Finite mass-transfer zone of a shrinking-core bed

Lecturer: A bed of equal spheres binds an acid gas. Here are the symbols.
R: sphere radius, constant during reaction
ε: void fraction of the bed, so spheres fill the fraction 1−ε
u: superficial gas velocity, volume flow divided by empty cross-section
c, c₀: gas concentration in the voids, and at the inlet
D_e: effective diffusivity in the product layer, per total layer area
N: moles of gas bound by unit volume of fresh sphere on full conversion
y: core radius divided by R, so the conversion is X = 1 − y³
z: distance downstream from the inlet

The premises are plug flow at constant u, temperature and pressure, no film resistance, and an instantaneous reaction at a sharp core surface. The layer diffuses quasi-steadily without net flow, D_e is constant, and gas stored in voids and pores is neglected against bound gas.

PROBLEM 1. How fast does one sphere take up gas, and how fast does unit volume of bed?

Lecturer: The inward molar flow Q is the same through every shell of the layer:

Q = 4πr² D_e dC/dr

The concentration C is zero at r = yR and c at r = R. Dividing by r² and integrating gives

Q = 4π D_e R c y/(1−y)

Unit bed volume holds (1−ε)/(4πR³/3) spheres. The uptake per bed volume is therefore

q = 3(1−ε) D_e c y / [R²(1−y)]

Student: This diverges at y = 1. Isn't that a defect?

Lecturer: A fresh sphere has no layer, and the layer is the one resistance we kept. What counts is the product of c and y/(1−y), so we need c at the place where y approaches 1.

PROBLEM 2. A reaction zone moves downstream at speed w without changing shape. How are c and X related inside it?

Lecturer: What the gas loses, the solid binds:

u ∂c/∂z = −(1−ε) N ∂X/∂t

In a constant pattern, c and X depend on ζ = z − wt alone, so ∂X/∂t = −w dX/dζ. Hence

u dc/dζ = (1−ε) N w dX/dζ

Ahead of the zone both c and X vanish, so integration gives u c = (1−ε) N w X. Behind it c = c₀ and X = 1. Therefore

w = u c₀ / [(1−ε)N] and c/c₀ = X = 1 − y³

Student: So where the solid is half converted, the gas is at half its inlet concentration?

Lecturer: Yes, under these premises. The relation came from the balance and the constant pattern, without the diffusion law.

PROBLEM 3. Find the full zone length L_z, from the last fully converted sphere to the first fresh one.

Lecturer: The gas balance is u dc/dz = −q. Insert c = c₀(1−y³) on both sides:

−3u c₀ y² dy/dz = −3(1−ε) D_e c₀ (1−y³) y / [R²(1−y)]

Define the length ℓ = uR²/[(1−ε)D_e]. Since (1−y³)/(1−y) = 1+y+y²,

dy/dz = (1+y+y²)/(ℓy)

The core fraction runs from y = 0 at the rear to y = 1 at the leading edge:

L_z = ℓ ∫₀¹ y dy/(1+y+y²)

Write y = ½(2y+1) − ½. The first part integrates to ½ ln 3. The second gives −(1/√3)[arctan((2y+1)/√3)] between 0 and 1, which is −(1/√3)(π/3 − π/6). So

L_z = B u R² / [(1−ε) D_e], with B = (ln 3)/2 − π/(6√3) = 0.247

Student: The uptake is proportional to c. Shouldn't c decay exponentially and never reach zero?

Lecturer: It would if the factor multiplying c were constant. Here c y/(1−y) = c₀ y(1+y+y²), which tends to 3c₀ at the leading edge. The gradient there is dc/dz = −9c₀/ℓ. The concentration reaches zero with a finite slope, at a finite distance.

Student: And more acid at the inlet doesn't stretch the zone?

Lecturer: c₀ cancelled in the balance, and N never entered L_z. Doubling c₀ doubles the uptake at each y, but it also doubles the gas to be removed. The zone moves twice as fast and keeps its length.

PROBLEM 4. You assumed a constant pattern. Starting from a fresh bed, when is the zone complete?

Lecturer: Let E(z,t) be the time integral of c from 0 to t. A sphere's balance, N ∂X/∂t = 3D_e c y/[R²(1−y)], becomes

−y(1−y) ∂y/∂t = D_e c/(N R²)

Integrating from y = 1 at t = 0 gives

1/6 − y²/2 + y³/3 = D_e E/(N R²)

The gas balance integrated over time is u ∂E/∂z = −(1−ε) N (1−y³). Differentiate the previous line with respect to z and insert this:

−y(1−y) ∂y/∂z = −(1−y³)/ℓ

Dividing by −y(1−y) returns the profile equation of Problem 3.

Student: At every time, even before the zone is complete?

Lecturer: Yes, wherever 0 < y < 1. Early on, the bed contains the part of the profile between the inlet's current y and 1. The inlet sphere sees c₀ throughout, so E = c₀t there. It reaches y = 0 at

τ = N R² / (6 D_e c₀)

At τ the zone is complete and has length L_z. It then travels at speed w.

PROBLEM 5. The leading edge reaches the outlet of a bed of length L > L_z. How much capacity is unused, and when does this happen?

Lecturer: Express the unused capacity as an equivalent length of fresh bed, L_u. It is the integral of 1−X = y³ over the zone:

L_u = ℓ ∫₀¹ y⁴ dy/(1+y+y²)

Since y⁴ = (y²−y)(1+y+y²) + y, the integral is 1/3 − 1/2 + B. Hence

L_u = (B − 1/6) ℓ

The unused share of the zone is L_u/L_z = 1 − 1/(6B) = 0.325. Until breakthrough all the gas fed is bound, so u c₀ t_b = (1−ε) N (L − L_u), or

t_b = (L − L_u)/w

Student: Can I get the same time by following the leading edge?

Lecturer: Yes. It is at L_z at time τ and covers the rest at speed w, so t_b = τ + (L − L_z)/w. The two expressions agree because wτ = ℓ/6 = L_z − L_u.

The plot below shows c/c₀ = X across the complete zone, with distance from its rear measured in units of L_z, so that no bed parameter has to be chosen. The curve leaves the rear gently and meets zero with a finite slope at the leading edge. The vertical line at 0.675 splits the zone into its equivalent lengths of fully converted bed, on the left, and fresh bed, on the right.

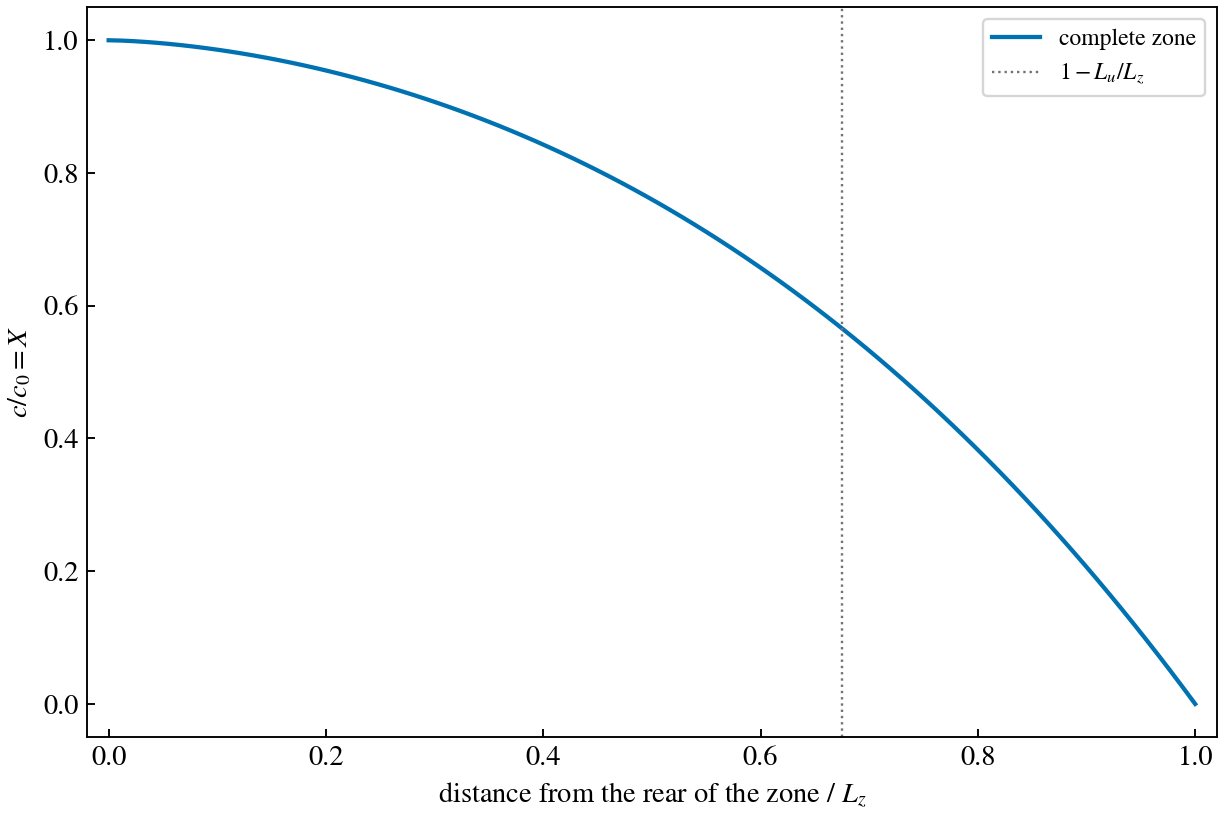

PROBLEM 6. Hydrogen chloride passes through a model bed of calcium hydroxide spheres of diameter 3 mm. The bed is 0.5 m long and u = 0.05 m/s. The feed contains 1 % HCl by mole at 300 K and 1 atm. Find L_z and t_b.

Student: So I put R = 3 mm?

Lecturer: That is the diameter. R is 1.50 mm, and because L_z contains R², your choice would make the zone four times too long.

For the model, assume ε = 0.4, D_e = 5 × 10⁻⁷ m²/s and a hydroxide content of 15000 mol per m³ of sphere. Take the reaction as

2 HCl + Ca(OH)₂ → CaCl₂ + 2 H₂O

Each mole of hydroxide binds two moles of HCl, so N = 30000 mol/m³. With the water leaving as vapour, one mole of gas leaves for each mole bound. This agrees with constant u and with no net flow in the layer.

The zone length is

L_z = 0.247 × u R²/[(1−ε)D_e] = 9.26 cm

Student: I haven't used the feed concentration yet.

Lecturer: You need it for the times. The ideal-gas law gives c₀ = 0.406 mol/m³. Then:
Zone speed: w = 1.13 µm/s
Zone complete: τ = 15.4 hours
Unused length at breakthrough: L_u = 3.01 cm
Breakthrough: t_b = 116 hours

The zone fits in the bed and is complete before breakthrough, so the formula for t_b applies.

Student: What about the gas storage you neglected?

Lecturer: Voids and pores together hold at most c₀ per bed volume as free gas. The converted bed binds (1−ε)N. Their ratio is at most 2.3 × 10⁻⁵.

Student: And if the feed carries twice the HCl, at the same u?

Lecturer: Then w doubles, and τ and t_b halve. L_z stays at 9.26 cm. These lengths and times belong to the model bed, since they rest on the assumed parameters.